# CO build-up in a narrow via during W(CO)₆ deposition

A precursor A enters a via through its mouth and reacts on the walls by one net reaction,

$$\mathrm{A(gas)\;\to\;film}+\nu\,\mathrm{B(gas)}.$$

The by-product B can leave only through the same mouth. The problems below derive how much B collects at each depth, and then use the result to read a step-coverage value.

**Conventions and premises**

- Depth $z$ runs from $0$, just inside the mouth, to $L$ at the closed bottom. Flows are positive when directed into the via.
- $p_A$ and $p_B$ are partial pressures, and $M_A$ and $M_B$ are the masses of one molecule.
- The temperature $T$ is uniform and the state is steady. Neither species accumulates in the gas or on the surface.
- Molecules collide with the walls and not with each other. They leave the walls diffusely, following the cosine law.
- There is no reaction in the gas, and no other reaction on the surface makes or consumes A or B.

## Problem 1: How does Knudsen flux depend on molecular mass?

A long cylindrical tube of radius $R$ and diameter $d=2R$ has non-reacting walls. The number density of a gas varies linearly along it with slope $n'=dn/dz$. Find the flux averaged over the cross-section, and compare the diffusivities of A and B.

### Solution

By symmetry, a wall spot at depth $z$ receives and re-emits molecules as if the gas around it had density $n(z)$. Consider a point in a cross-section and molecules that pass it at angle $\theta$ to the axis and azimuth $\varphi$. If the wall lies a distance $\rho$ behind the point, measured within the cross-section, these molecules started at the depth $z-\rho\cot\theta$. With mean speed $\bar v$, the flux is

$$J=\frac{\bar v}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^{\pi}\!d\theta\,\sin\theta\cos\theta\,\left(n-n'\rho\cot\theta\right).$$

The term in $n$ integrates to zero. Since $\int_0^\pi\cos^2\theta\,d\theta=\pi/2$, the remainder is

$$J=-\frac{\bar v\,n'}{8}\int_0^{2\pi}\rho\,d\varphi .$$

To average over the disc, fix $\varphi$ and cut the disc into parallel chords at offset $b$ from the centre. A chord has length $\ell=2\sqrt{R^2-b^2}$, and $\rho$ runs from $0$ to $\ell$ along it, which contributes $\ell^2/2=2(R^2-b^2)$. Hence

$$\left\langle\int_0^{2\pi}\rho\,d\varphi\right\rangle=\frac{2\pi}{\pi R^2}\int_{-R}^{R}2(R^2-b^2)\,db=\frac{16R}{3}.$$

The averaged flux is therefore $-D\,n'$ with

$$D=\frac{d\,\bar v}{3},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi M}}.$$

The diameter and temperature are common to both species, so they cancel in the ratio:

$$\frac{D_A}{D_B}=\sqrt{\frac{M_B}{M_A}}.$$

The heavier molecule diffuses more slowly.

For the reacting via, we take as a further premise that this flux law holds locally at each depth, with the local diameter $d(z)$. With cross-sectional area $S(z)$ and $n_i=p_i/(k_BT)$, the molecular flow of species $i$ is

$$F_i=-\frac{S D_i}{k_BT}\frac{dp_i}{dz}.$$

## Problem 2: How are the two flows linked?

Let the side wall consume $q(z)$ molecules of A per unit time and depth, and let the bottom consume $Q_b$ molecules per unit time. Find $F_B$ in terms of $F_A$ without choosing a rate law.

### Solution

In a thin slice of the via, the side wall removes A and releases $\nu$ molecules of B for each A consumed:

$$\frac{dF_A}{dz}=-q,\qquad \frac{dF_B}{dz}=\nu q.$$

Multiply the first equation by $\nu$ and add the second:

$$\frac{d}{dz}\left(\nu F_A+F_B\right)=0.$$

The sum has the same value at every depth. The closed bottom fixes that value: the arriving flow of A is $F_A(L)=Q_b$, and the departing flow of B is $F_B(L)=-\nu Q_b$. The sum is zero there, so

$$F_B(z)=-\nu F_A(z)$$

at every depth. The rate $q$ has dropped out. It may depend on depth, on $p_A$, on $p_B$ or on all three.

## Problem 3: What is the build-up law?

Turn the relation between flows into a relation between pressures.

### Solution

Insert the flux law of Problem 1 into $F_B=-\nu F_A$. The common factor $S/(k_BT)$ cancels:

$$D_B\frac{dp_B}{dz}=-\nu D_A\frac{dp_A}{dz}.$$

The diffusivities may vary with depth through $d(z)$, but their ratio does not. Integration from the mouth to depth $z$ gives

$$\boxed{\,p_B(z)-p_B(0)=\Gamma\,[\,p_A(0)-p_A(z)\,],\qquad \Gamma=\nu\sqrt{\frac{M_B}{M_A}}\,}$$

The factor $\nu$ counts the molecules that must leave. The square root converts their flow into a pressure difference: a light by-product needs a smaller difference to carry the same molecular flow.

The law gives $p_B$ once $p_A$ is known. A rate that depends on both pressures can therefore be written as a function of $p_A$ alone, and one transport equation remains to be solved.

## Problem 4: Do two different rate laws give the same relation?

Take a via of uniform diameter with a non-reacting bottom, and let $x=z/L$. Calculate the rise of $p_B$ directly from its own balance for

1. a first-order rate, with $p_A''=\phi^2p_A$;
2. a half-order rate, with $p_A''=12\sqrt{p_A(0)\,p_A}$.

Primes denote derivatives with respect to $x$, and $\phi$ is a dimensionless constant.

### Solution

Write the balance of A as $p_A''=r(x)$, where $r$ is the scaled consumption rate. The balance of B is then $p_B''=-\Gamma r$. No B crosses the non-reacting bottom, so $p_B'(1)=0$. Two integrations give

$$p_B(x)-p_B(0)=\Gamma\int_0^x\!du\int_u^1\!r(t)\,dt.$$

**First order.** The solution with $p_A'(1)=0$ is

$$p_A=p_A(0)\,\frac{\cosh[\phi(1-x)]}{\cosh\phi}.$$

With $r=\phi^2p_A$, the double integral gives

$$p_B(x)-p_B(0)=\Gamma p_A(0)\left[1-\frac{\cosh[\phi(1-x)]}{\cosh\phi}\right].$$

**Half order.** The profile $p_A=p_A(0)(1-x)^4$ satisfies the equation and has zero slope at the bottom. Here $r=12\,p_A(0)(1-x)^2$, and

$$p_B(x)-p_B(0)=\Gamma p_A(0)\left[1-(1-x)^4\right].$$

The two profiles differ, but in both cases the right-hand side equals $\Gamma[p_A(0)-p_A(x)]$, as the build-up law requires.

## Problem 5: Does the total pressure rise with depth?

Suppose A and B are the only gases. Find the change in total pressure $p=p_A+p_B$, and find an upper bound on $\Gamma$ from mass conservation.

### Solution

Adding the change in $p_A$ to the build-up law gives

$$p(z)-p(0)=(\Gamma-1)\,[\,p_A(0)-p_A(z)\,].$$

Where A is depleted, the total pressure is higher than at the mouth if $\Gamma>1$ and lower if $\Gamma<1$.

Let each reacted molecule of A leave a mass $M_s\ge0$ in the film. Then $M_A=\nu M_B+M_s$, and

$$\Gamma^2=\frac{\nu^2M_B}{\nu M_B+M_s}=\frac{\nu}{1+M_s/(\nu M_B)}\le\nu .$$

Thus $\Gamma\le\sqrt\nu$. The build-up of B is also limited by the supply of A: since $p_A(z)\ge0$, the rise in $p_B$ cannot exceed $\Gamma p_A(0)$.

## Problem 6: What does step coverage reveal about CO in the via?

Consider a model tungsten process with the single net surface reaction

$$\mathrm{W(CO)_6\to W+6\,CO}.$$

The via is 100 nm wide and 3000 nm deep, at 500 K. Just inside the mouth, the partial pressures are 1 Pa of W(CO)₆ and 0.5 Pa of CO, with no other gas present. The film is thin enough for the via diameter to count as fixed.

The growth rate on the side wall is modelled as

$$G=\frac{k\,p_A}{1+Kp_B},$$

where $k$ is uniform and CO slows growth by occupying surface sites. The inhibition constant $K$ is assumed to be 0.5 Pa⁻¹. The step coverage, defined here as $s=G(L)/G(0)$, is 0.7. Find both partial pressures at the bottom.

### Solution

**Step 1: the build-up factor.** The atomic masses are 183.84 amu for W, 12.011 amu for C and 15.999 amu for O. They give $M_A$ = 351.90 amu and $M_B$ = 28.010 amu. With $\nu=6$,

$$\Gamma=6\sqrt{\frac{M_B}{M_A}},$$

which is 1.69. Each pascal of W(CO)₆ depletion is accompanied by a CO rise of 1.69 Pa. The factor exceeds 1, so the total pressure rises with depth. Complete depletion would raise the CO pressure by 1.69 Pa, which is the upper limit for this mouth pressure.

**Step 2: the precursor pressure.** Define $y=p_A(L)/p_A(0)$, $a=K\Gamma p_A(0)$ and $b=Kp_B(0)$. The build-up law turns the step coverage into an equation for $y$ alone:

$$s=\frac{y\,(1+b)}{1+b+a(1-y)}.$$

Clearing the denominator and collecting the terms in $y$ gives

$$y=\frac{s\,(1+a+b)}{1+b+sa}.$$

The result is $y$ = 0.796, so the W(CO)₆ pressure at the bottom is 0.796 Pa.

**Step 3: the CO pressure.** The build-up law gives

$$p_B(L)=p_B(0)+\Gamma p_A(0)(1-y),$$

which is 0.845 Pa.

**Step 4: the two causes of slower growth.** The step coverage is the product of two factors:

| Cause | Factor | Value |
|---|---|---|
| Precursor depletion | $p_A(L)/p_A(0)$ | 0.796 |
| Added CO inhibition | $[1+Kp_B(0)]/[1+Kp_B(L)]$ | 0.879 |
| Step coverage | product | 0.700 |

If the CO build-up were ignored, the whole loss of growth rate would be assigned to depletion, giving 30 % depletion. The model with CO build-up gives 20.4 %.

Step 4 is extended here to other step coverages: the depletion inferred from $s$ is plotted with and without CO build-up, for fixed mouth pressures of 1 Pa of W(CO)₆ and 0.5 Pa of CO and with $K$ = 0.5 Pa⁻¹. The two readings agree only at $s=0$ and $s=1$. Everywhere between, ignoring the build-up overstates the depletion.

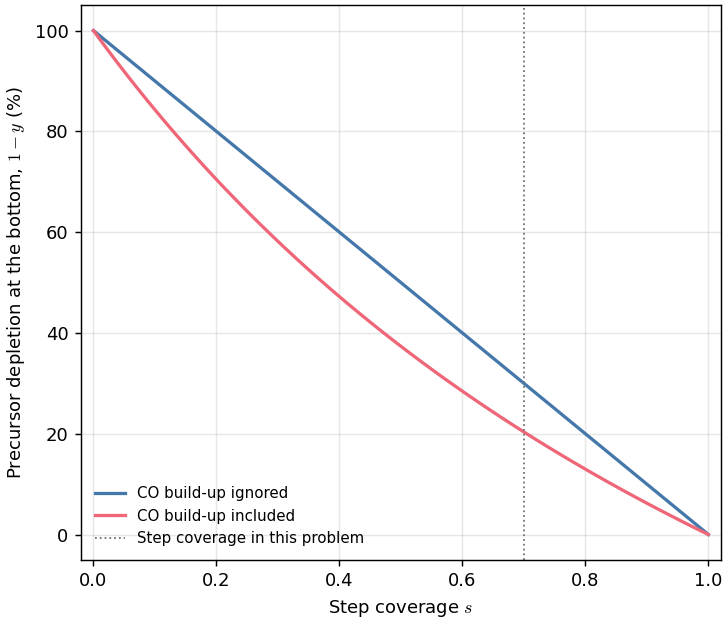

**Step 5: the transport premises.** Assume hard-sphere collisions with a diameter $\sigma$ of 0.6 nm for every pair of molecules. The mean free path of species $i$ obeys

$$\frac1{\lambda_i}=\sum_j\frac{p_j}{k_BT}\,\pi\sigma^2\sqrt{1+\frac{M_i}{M_j}}.$$

The largest square root belongs to W(CO)₆ moving among CO molecules, and the total pressure cannot exceed $p_B(0)+\Gamma p_A(0)$. Both mean free paths are therefore at least

$$\lambda_{\min}=\frac{k_BT}{\pi\sigma^2\sqrt{1+M_A/M_B}\,[\,p_B(0)+\Gamma p_A(0)\,]},$$

or 0.756 mm. This is more than a thousand via diameters, so the model meets the Knudsen premise. The via is 30 diameters deep, and the W(CO)₆ pressure falls on average by 0.68 % of its mouth value over one diameter, consistent with the use of a local flux law.